# Radiation-limited pulling speed of a thin vertical ribbon

## Statement

A wide, opaque ribbon of thickness $t$ is pulled vertically from its melt at the steady speed $V$. Height $z$ is measured upward from the solidification front, which is flat and at the melting temperature $T_m$. The premises are:

- The temperature $T$ depends on $z$ alone. Heat exchange at the edges and at the edge strings is left out.
- Both faces emit $\varepsilon\sigma T^4$ per unit area, with a constant total hemispherical emissivity $\varepsilon$ and the Stefan–Boltzmann constant $\sigma$. The surroundings return no radiation, and the gas removes no heat.
- The thermal conductivity is $k(T)=k_mT_m/T$, so $k_m$ is its value at the melting temperature.
- The sensible heat carried by the moving ribbon is left out of the heat balance.
- The ribbon is semi-infinite, and the conducted heat flux vanishes at its far end.
- The melt delivers no heat to the front, or a positive amount.

With solid density $\rho$ and latent heat $L$ per unit mass, the greatest speed is reached when the melt delivers no heat:

$$V_{\max}=\frac{1}{\rho L}\sqrt{\frac{\varepsilon\sigma k_mT_m^5}{t}} .$$

The temperature along the ribbon is

$$T(z)=\frac{T_m}{\sqrt{1+2z/\ell}},\qquad \ell=\sqrt{\frac{k_mt}{\varepsilon\sigma T_m^3}} .$$

Hence $1/T^2$ is linear in height, $1/T^2=a+bz$. The intercept $a$ and slope $b$, together with $V=V_{\max}$ and $t$, determine all three thermal parameters:

$$T_m=a^{-1/2},\qquad k_m=\frac{2\rho LV\,a^{3/2}}{b},\qquad \varepsilon=\frac{\rho LVt\,ab}{2\sigma}.$$

## Inverse problem

The following readings for a string ribbon are made up for this exercise and rounded as data are. The ribbon runs at its limiting speed, with no heat delivered by the melt.

| Quantity | Reading | Standard error |
|---|---|---|
| Thickness $t$ | 200 µm | 5 µm |
| Speed $V$ | 1.62 mm/s | 0.03 mm/s |
| Temperature at $z_1=$ 1 mm | 1455 K | 3 K |
| Temperature at $z_2=$ 3 mm | 1178 K | 3 K |
| Temperature at $z_3=$ 5 mm | 1022 K | 3 K |
| Temperature at $z_4=$ 7 mm | 910 K | 3 K |

The distances between the measuring spots are taken as free of error. The position of the front relative to them has a standard error $s_0=$ 0.05 mm, which shifts all four heights together. The errors of thickness, speed, front position and the four temperatures are independent and have zero mean.

The model ribbon has an assumed density $\rho=$ 2.5 g/cm³ and an assumed latent heat $L=$ 1800 J/g, both treated as free of error. **Find $T_m$, $k_m$ and $\varepsilon$ with their standard errors.**

## Answer

An unweighted least-squares line through the four values $y_i=1/T_i^2$ gives

- $a=$ 3.510 × 10⁻⁷ K⁻²,
- $b=$ 1.221 × 10⁻⁷ K⁻² mm⁻¹,
- $\ell=2a/b=$ 5.75 mm.

The inversion formulas then give

| Parameter | Inferred value | Standard error |
|---|---|---|
| $T_m$ | 1688 K | 17 K |
| $k_m$ | 24.8 W/(m K) | 1.0 W/(m K) |
| $\varepsilon$ | 0.551 | 0.020 |

These are parameters of the model ribbon, since $k_m$ and $\varepsilon$ both scale with the assumed product $\rho L$.

The fitted profile returns 1454, 1181, 1020 and 910.6 K at the four heights. Each value differs from its reading by less than the standard error of one temperature reading.

The plot below shows $1/T^2$ against height for the four readings, together with the least-squares line $a+bz$. The readings lie close to the line, and its extrapolation from the lowest measuring spot, at 1 mm, down to the front at $z=0$ gives the intercept $a=1/T_m^2$.

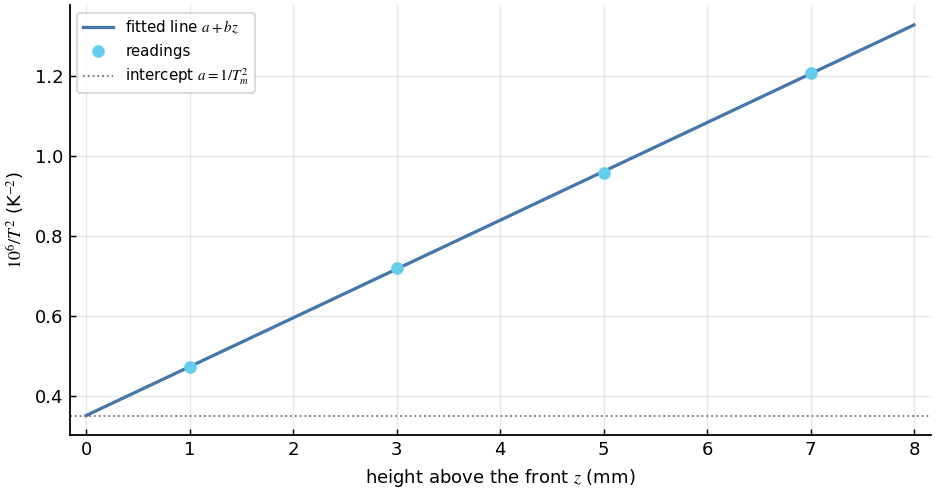

## Proof of the speed limit

**Heat balance.** Let $q=-k\,dT/dz$ be the upward conducted flux. Per unit width, a slice of height $dz$ gains $t[q(z)-q(z+dz)]$ by conduction and loses $2\varepsilon\sigma T^4dz$ from its two faces. In the steady state

$$\frac{dq}{dz}=-\frac{2\varepsilon\sigma T^4}{t}.$$

**Far end.** The flux decreases with height and tends to zero, so it is positive at every finite height. The temperature therefore falls with height and has a limit. A positive limit would keep $dq/dz$ below a fixed negative number and drive $q$ to minus infinity. The limit is therefore $T=0$, reached together with $q=0$.

**First integral.** Since $T$ is monotonic, it can replace $z$ as the variable. Dividing $dq/dz$ by $dT/dz=-q/k$ gives

$$q\,\frac{dq}{dT}=\frac{2\varepsilon\sigma kT^4}{t}=\frac{2\varepsilon\sigma k_mT_m}{t}\,T^3 .$$

Integration from $T=0$, $q=0$ yields

$$\frac{q^2}{2}=\frac{\varepsilon\sigma k_mT_m}{2t}\,T^4,\qquad q=T^2\sqrt{\frac{\varepsilon\sigma k_mT_m}{t}} .$$

At the front this becomes

$$q_m=\sqrt{\frac{\varepsilon\sigma k_mT_m^5}{t}} .$$

**Front.** Solidification releases $\rho LV$ per unit area and time. If the melt delivers the flux $q_l$, the balance at the front is

$$\rho LV+q_l=q_m .$$

The ribbon's heat balance contains no $V$, so $q_m$ does not depend on speed. With $q_l\ge0$ the speed is greatest at $q_l=0$, where $V_{\max}=q_m/(\rho L)$. This is the stated limit.

## Proof of the profile and the inversion

Inserting $k=k_mT_m/T$ and the first integral into $dT/dz=-q/k$ gives

$$\frac{dT}{dz}=-\frac{q_m}{k_mT_m^3}\,T^3 .$$

Therefore

$$\frac{d}{dz}\frac{1}{T^2}=-\frac{2}{T^3}\frac{dT}{dz}=\frac{2q_m}{k_mT_m^3}=\frac{2}{\ell T_m^2},\qquad \ell=\frac{k_mT_m}{q_m}.$$

Substituting $q_m$ turns this $\ell$ into the square root in the statement. Integration from the front gives the stated profile, with

$$a=\frac{1}{T_m^2},\qquad b=\frac{2}{\ell T_m^2},\qquad \ell=\frac{2a}{b}.$$

At the limiting speed $q_m=\rho LV$, so the definition of $\ell$ gives

$$k_m=\frac{\rho LV\ell}{T_m}=\frac{2\rho LVa^{3/2}}{b}.$$

The total radiation per unit width supplies the second relation:

$$tq_m=\int_0^\infty2\varepsilon\sigma T^4\,dz=2\varepsilon\sigma T_m^4\int_0^\infty\frac{dz}{(1+2z/\ell)^2}=\varepsilon\sigma T_m^4\ell .$$

Solving for the emissivity gives

$$\varepsilon=\frac{\rho LVt}{\sigma T_m^4\ell}=\frac{\rho LVt\,ab}{2\sigma}.$$

For known $t$ and $\rho L$, the limiting speed fixes the product $\varepsilon k_mT_m^5$. The profile separates its factors, because $\ell$ contains the ratio $k_m/\varepsilon$.

## How the errors carry through

**Line coefficients.** Minimising $\sum_i(y_i-a-bz_i)^2$ with respect to $a$ and $b$ gives linear combinations of the $y_i$:

$$b=\sum_i\beta_iy_i,\quad a=\sum_i\alpha_iy_i,\quad \beta_i=\frac{z_i-\bar z}{\sum_j(z_j-\bar z)^2},\quad \alpha_i=\frac14-\bar z\beta_i ,$$

where $\bar z$ is the mean height. A temperature error $\delta T_i$ changes $y_i$ by $-2\delta T_i/T_i^3$ to first order. The standard error of $y_i$ is thus $w_i=2s_T/T_i^3$, with $s_T$ the standard error of a temperature reading.

**Front position.** If every true height is $z_i+\delta$, the fit to the nominal heights keeps $b$ and shifts $a$ by $b\delta$. The relative shift of $a$ is $b\delta/a=2\delta/\ell$.

**Logarithmic differentials.** The inversion formulas give, to first order,

$$\frac{\delta T_m}{T_m}=-\frac{\delta a}{2a},\qquad
\frac{\delta k_m}{k_m}=\frac{\delta V}{V}+\frac{3\,\delta a}{2a}-\frac{\delta b}{b},$$

$$\frac{\delta\varepsilon}{\varepsilon}=\frac{\delta V}{V}+\frac{\delta t}{t}+\frac{\delta a}{a}+\frac{\delta b}{b}.$$

The same temperature readings enter $a$ and $b$, so their contributions are combined reading by reading before squaring. Writing $s_x$ for the standard error of $x$, one obtains

$$\left(\frac{s_{T_m}}{T_m}\right)^2=\sum_i\left(\frac{\alpha_i}{2a}\right)^2w_i^2+\left(\frac{s_0}{\ell}\right)^2,$$

$$\left(\frac{s_{k_m}}{k_m}\right)^2=\sum_i\left(\frac{3\alpha_i}{2a}-\frac{\beta_i}{b}\right)^2w_i^2+\left(\frac{s_V}{V}\right)^2+\left(\frac{3s_0}{\ell}\right)^2,$$

$$\left(\frac{s_\varepsilon}{\varepsilon}\right)^2=\sum_i\left(\frac{\alpha_i}{a}+\frac{\beta_i}{b}\right)^2w_i^2+\left(\frac{s_V}{V}\right)^2+\left(\frac{s_t}{t}\right)^2+\left(\frac{2s_0}{\ell}\right)^2 .$$

The contributions, in percent of the inferred value, are:

| Source | $T_m$ | $k_m$ | $\varepsilon$ |
|---|---|---|---|
| Temperature readings | 0.52 | 2.5 | 0.54 |
| Front position | 0.87 | 2.6 | 1.7 |
| Speed | none | 1.9 | 1.9 |
| Thickness | none | none | 2.5 |
| Root of the sum of squares | 1.0 | 4.1 | 3.6 |

Thickness is the largest single source for $\varepsilon$. It does not enter $k_m=\rho LV\ell/T_m$, because $V$ is measured and both $\ell$ and $T_m$ are read from the profile.

**A common temperature-scale error.** If all readings are multiplied by $\lambda$, both $a$ and $b$ are multiplied by $\lambda^{-2}$. The inferred $T_m$ then changes by the factor $\lambda$, $k_m$ by $\lambda^{-1}$ and $\varepsilon$ by $\lambda^{-4}$. Such an error is not part of the table above, which treats the temperature errors as independent.

## Prediction for another thickness

Consider a second ribbon with the same $\rho$, $L$, $T_m$, $k_m$ and $\varepsilon$, and with thickness $t'=$ 300 µm known without error. Its limiting speed is

$$V'=V\sqrt{\frac{t}{t'}} ,$$

which gives 1.32 mm/s. The line coefficients cancel from $\varepsilon k_mT_m^5$, since

$$\frac{\rho LVt\,ab}{2\sigma}\cdot\frac{2\rho LVa^{3/2}}{b}\cdot a^{-5/2}=\frac{(\rho LV)^2t}{\sigma}.$$

The errors of the temperature readings and of the front position therefore drop out of the prediction. What remains is

$$\left(\frac{s_{V'}}{V'}\right)^2=\left(\frac{s_V}{V}\right)^2+\left(\frac{s_t}{2t}\right)^2,$$

a standard error of 0.030 mm/s. Combining the tabulated errors of $T_m$, $k_m$ and $\varepsilon$ as if they were independent would miss this cancellation.